# Extracting $I_\text{spec}$ from $g_m/I_D$ of a 65 nm transistor

The ratio $g_m/I_D$ depends on the drain current through two parameters, the slope factor $n$ and the specific current $I_\text{spec}$. Two readings in saturation therefore determine both, and a third tests the result.

## Problem

A model n-channel MOSFET has channel length $L$ = 65 nm and width $W$ = 1 µm. It is held at $T$ = 300 K and $V_{DS}$ = 0.8 V, with source and bulk at fixed potentials. The readings are made up for this exercise.

| Reading | $I_D$ (µA) | $g_m/I_D$ (1/V) |
|---|---|---|
| 1 | 1 | 26.2 |
| 2 | 10 | 17.7 |
| 3 | 30 | 12.4 |

1. Find $n$ and $I_\text{spec}$ from readings 1 and 2.
2. Predict $g_m/I_D$ for reading 3 and compare.
3. Find the product $\mu C_\text{ox}$ of mobility and oxide capacitance per area.

## Premises and conventions

Voltages are referred to the bulk, $\phi_t = k_BT/e$ is the thermal voltage, and $x$ runs from source to drain. The inversion charge per area $Q_i$ is negative. Its normalised form is

$$q = \frac{-Q_i}{2nC_\text{ox}\phi_t},$$

with values $q_s$ at the source and $q_d$ at the drain.

The model device obeys these premises:

- The gradual-channel approximation holds, and $\mu$, $n$ and $L$ are constant. Velocity saturation is thus excluded.
- At fixed gate voltage, $dQ_i = nC_\text{ox}\,d\psi_s$, where $\psi_s$ is the surface potential.
- The pinch-off voltage is $V_P = (V_G - V_{T0})/n$. The threshold $V_{T0}$ may depend on $V_{DS}$, which is the same for all readings.

## Solution

### Step 1: charge and current

Let $V$ be the electron quasi-Fermi potential along the channel. The current is the sum of drift and diffusion:

$$I_D = \mu W(-Q_i)\frac{dV}{dx} = \mu W\left(-Q_i\frac{d\psi_s}{dx} + \phi_t\frac{dQ_i}{dx}\right).$$

Inserting $d\psi_s = dQ_i/(nC_\text{ox}) = -2\phi_t\,dq$ gives

$$dV = -\phi_t\left(2+\frac1q\right)dq, \qquad 2q+\ln q = \frac{V_P-V}{\phi_t}.$$

The integration constant is fixed by defining $V_P$ as the value of $V$ at which $2q+\ln q=0$. Integrating the current along the channel then yields

$$I_D = \frac{W}{L}\mu\int_{V_S}^{V_D}(-Q_i)\,dV = I_\text{spec}\left[(q_s^2+q_s)-(q_d^2+q_d)\right],$$

$$I_\text{spec} = 2n\mu C_\text{ox}\phi_t^2\frac{W}{L}.$$

### Step 2: the transconductance ratio

At fixed $V_S$ and $V_D$, the charge relation gives

$$\frac{dq}{dV_G} = \frac{1}{n\phi_t}\frac{q}{2q+1}$$

at each end of the channel. Since the derivative of $q^2+q$ is $2q+1$,

$$g_m = \frac{I_\text{spec}}{n\phi_t}(q_s-q_d), \qquad \frac{g_m}{I_D} = \frac{1}{n\phi_t}\,\frac{1}{1+q_s+q_d}.$$

In saturation $q_d$ is dropped against $1+q_s$. With the inversion coefficient $IC = I_D/I_\text{spec}$, the current equation becomes $q_s^2+q_s = IC$. Its positive root is $q_s = (\sqrt{1+4IC}-1)/2$, so

$$\boxed{\frac{g_m}{I_D} = \frac{1}{n\phi_t}\,\frac{2}{1+\sqrt{1+4IC}}}$$

For $IC\to0$ the ratio rises to its upper bound $1/(n\phi_t)$. For $IC\to\infty$ it approaches $1/(n\phi_t\sqrt{IC})$. These two asymptotes cross at $IC=1$, that is, at $I_D = I_\text{spec}$. The curve itself has there the fraction $2/(1+\sqrt5)$ = 0.618 of the bound.

The threshold voltage has dropped out. A shift of $V_{T0}$ caused by the fixed drain voltage therefore leaves the extraction unchanged.

### Step 3: a straight line for the extraction

From each reading, form a pure number $y$ and a current $u$:

$$y = \frac{1}{\phi_t\,(g_m/I_D)}, \qquad u = \frac{I_D}{y} = g_m\phi_t.$$

In saturation $y = n(1+q_s)$, hence $IC = q_s(1+q_s) = (y/n)(y/n-1)$. Multiplying by $I_\text{spec}$ and dividing by $y$ gives

$$u = \frac{I_\text{spec}}{n^2}\,(y-n).$$

A plot of $u$ against $y$ is a straight line. It meets the $y$ axis at $n$, and its slope is $s = I_\text{spec}/n^2$.

### Step 4: numbers for $n$ and $I_\text{spec}$

The thermal voltage is $\phi_t$ = 25.85 mV. The first two readings become:

| Reading | $y$ | $u$ (µA) |
|---|---|---|
| 1 | 1.476 | 0.6773 |
| 2 | 2.185 | 4.576 |

The slope is

$$s = \frac{u_2-u_1}{y_2-y_1},$$

which gives $s$ = 5.499 µA. The intercept and the specific current follow:

- $n = y_1-u_1/s$ = 1.35
- $I_\text{spec} = n^2s$ = 10.1 µA

The upper bound of the ratio is $1/(n\phi_t)$ = 28.6 1/V. Reading 1 lies below it, at $IC$ = 0.0993.

### Step 5: test with reading 3

At the third current, $IC$ = 2.98. The boxed formula predicts $g_m/I_D$ = 12.44 1/V, against the reading of 12.4 1/V. The two differ by less than 1 percent.

The ratio $g_m/I_D$ from the boxed formula is plotted against $I_D$ with its two asymptotes and the three readings, for fixed $T$ = 300 K, $n$ = 1.35 and $I_\text{spec}$ = 10.1 µA. The asymptotes cross at $I_\text{spec}$, where the curve runs well below both. Reading 2 lies almost at this current, and reading 3, which was not used for the extraction, falls close to the curve.

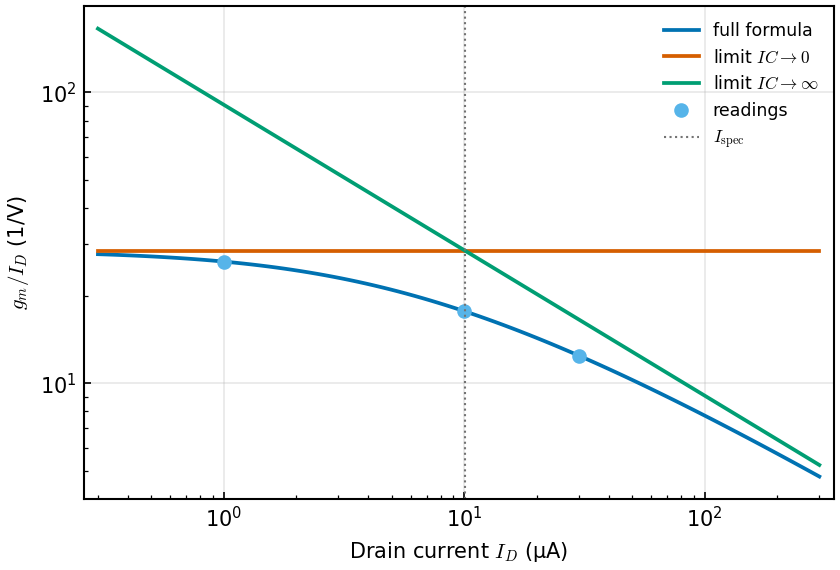

The neglect of $q_d$ can be checked as well. Subtracting the charge relations at the two ends gives

$$\ln q_d = \ln q_s + 2q_s - 2q_d - \frac{V_{DS}}{\phi_t}, \qquad\text{so}\qquad q_d < q_s\,e^{2q_s-V_{DS}/\phi_t}.$$

This bound grows with $q_s$, so the largest current is the critical case. There $q_s$ = 1.30, and $q_d$ is below 6.3 × 10⁻¹³. Dropping it against $1+q_s$ is justified for all three readings.

### Step 6: the product $\mu C_\text{ox}$

Solving the definition of $I_\text{spec}$ for the product gives

$$\mu C_\text{ox} = \frac{I_\text{spec}}{2n\phi_t^2}\,\frac{L}{W},$$

which is 362 µA/V².

## Two traps

**Taking the lowest-current reading as the plateau.** This sets $n = y_1$, although $y_1 = n(1+q_s)$ is larger than $n$. Reading 2 would then give $I_\text{spec}$ = 14.1 µA, which is 40 percent above the result of the line.

**Trusting the first reading too far.** If $g_m/I_D$ of reading 1 were 1 percent higher, with reading 2 unchanged, the line would give $I_\text{spec}$ = 9.58 µA. That is a drop of 4.9 percent, so the relative error is amplified.

## Answer

The slope factor is $n$ = 1.35, the specific current is $I_\text{spec}$ = 10.1 µA, and $\mu C_\text{ox}$ = 362 µA/V². These values belong to the model device under the premises listed above.